## The Klein-Gordon oscillator in four functions

Take a spin-0 particle of mass $m>0$, with $\hbar=c=1$, time dependence $e^{-iEt}$ and oscillator frequency $\omega>0$. Its stationary states obey

$$
O\psi=(E^2-m^2)\psi,\qquad O=(\mathbf p+im\omega\mathbf r)\cdot(\mathbf p-im\omega\mathbf r).
$$

Let $\lambda=m\omega$ and $\kappa=\omega/m$. The regime treated here has $\kappa=5$.

### The model

Write $\psi=f\,g$ with $g=e^{-\lambda r^2/2}$. Since $\mathbf p\,g=i\lambda\mathbf r\,g$, the right-hand factor of $O$ gives $(\mathbf p-i\lambda\mathbf r)(fg)=-i\,g\nabla f$. Applying the left-hand factor then yields

$$
O(fg)=g\left(2\lambda\,\mathbf r\cdot\nabla-\nabla^2\right)f .
$$

Choose four polynomials $f$: $1,\ \sqrt\lambda\,z,\ \lambda xy,\ \lambda r^2$. The operator in brackets maps them to

$$
0,\qquad 2\lambda\,(\sqrt\lambda\,z),\qquad 4\lambda\,(\lambda xy),\qquad 4\lambda\,(\lambda r^2)-6\lambda .
$$

Their span is therefore invariant under $O$. With images as columns, $O$ acts on it as $2\lambda A$, where

$$
A=\begin{pmatrix}0&0&0&-3\\0&1&0&0\\0&0&2&0\\0&0&0&2\end{pmatrix},\qquad
\det(s-A)=s(s-1)(s-2)^2 .
$$

Because the span is invariant and its functions are square integrable, these eigenvalues belong to the full operator $O$; no truncation error arises. The fourth eigenfunction is $(\lambda r^2-\tfrac32)g$. With $N=0,1,2,2$ the eigenvalues of $A$, the positive-energy levels are

$$
E_N=m\sqrt{1+2N\kappa}.
$$

| $N$ | $(n_r,l)$ | polynomial $f$ | $E_N/m$ |
|---|---|---|---|
| 0 | (0, 0) | $1$ | 1.000 |
| 1 | (0, 1) | $\sqrt\lambda\,z$ | 3.317 |
| 2 | (0, 2) | $\lambda xy$ | 4.583 |
| 2 | (1, 0) | $\lambda r^2-\tfrac32$ | 4.583 |

The last two rows share one energy although their angular momenta differ.

### The general statement

Define $a_i=(p_i-i\lambda r_i)/\sqrt{2\lambda}$. From $[r_i,p_j]=i\delta_{ij}$ it follows that $[a_i,a_j^\dagger]=\delta_{ij}$, and

$$
O=2m\omega\sum_{i=1}^3 a_i^\dagger a_i .
$$

The sum has eigenvalues $N=0,1,2,\dots$, and the shells of the isotropic oscillator have $N=2n_r+l$. Hence

$$
\boxed{E^2=m^2+2m\omega\,(2n_r+l)}
$$

The four-function model reproduces this formula for every state it contains. The operators $a_i^\dagger a_j$ commute with $O$ and generate U(3), so for each sign of $E$ level $N$ has degeneracy $(N+1)(N+2)/2$. For $N=2$ this gives six states: five with $l=2$ and one with $l=0$. The model holds one of the five and the single $l=0$ state.

### Two expansions

For $2N\kappa<1$ the binomial series gives

$$
E_N-m=N\omega-\frac{N^2\omega^2}{2m}+\dots
$$

At $\kappa=5$ this series diverges for every $N\ge1$. Its first two terms give $-7.50\,m$ for $N=1$, whereas the model gives $E_1-m=2.32\,m$.

For $2N\kappa>1$, factor out $\sqrt{2N\kappa}$ instead:

$$
E_N=\sqrt{2Nm\omega}\left(1+\frac{m}{4N\omega}-\dots\right).
$$

This series converges for every $N\ge1$ at the chosen $\kappa$. For $N=1$ its two displayed terms give $E_1\approx3.320\,m$, against $3.317\,m$ from the closed form.

The closed form of $E_1/m$ is compared with the two displayed terms of each expansion, for $N=1$ and varying $\kappa$. The small-$\kappa$ form falls away below the exact curve as $\kappa$ grows, while the large-$\kappa$ form approaches it from above. The vertical line marks $2\kappa=1$, where the convergence condition passes from one series to the other.

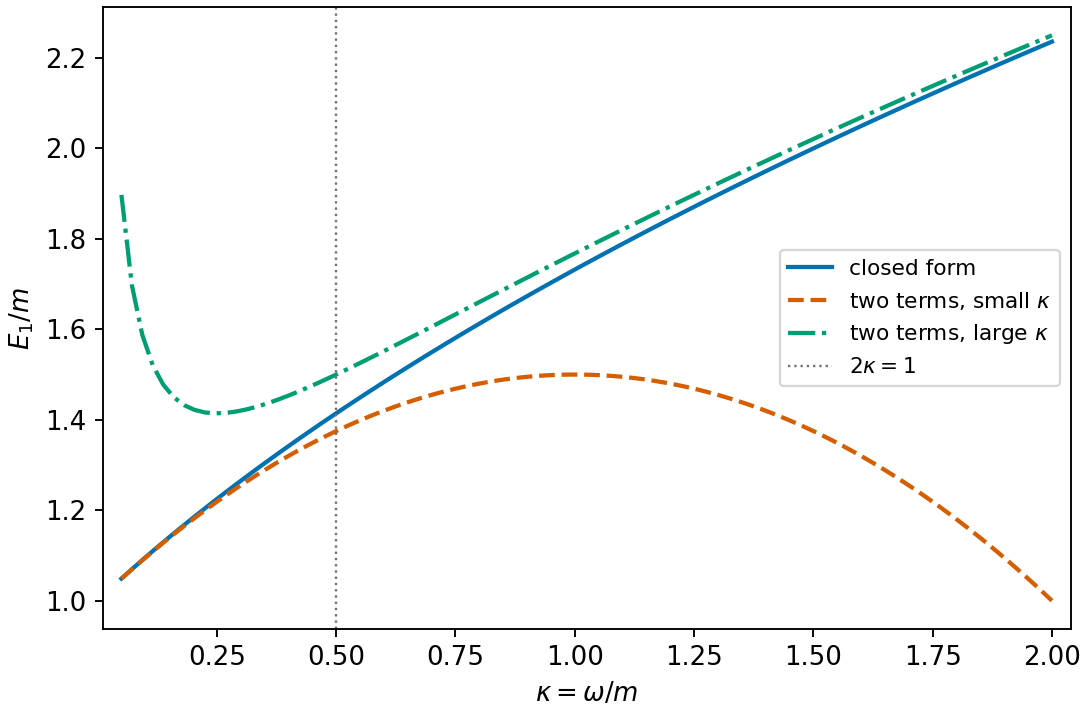

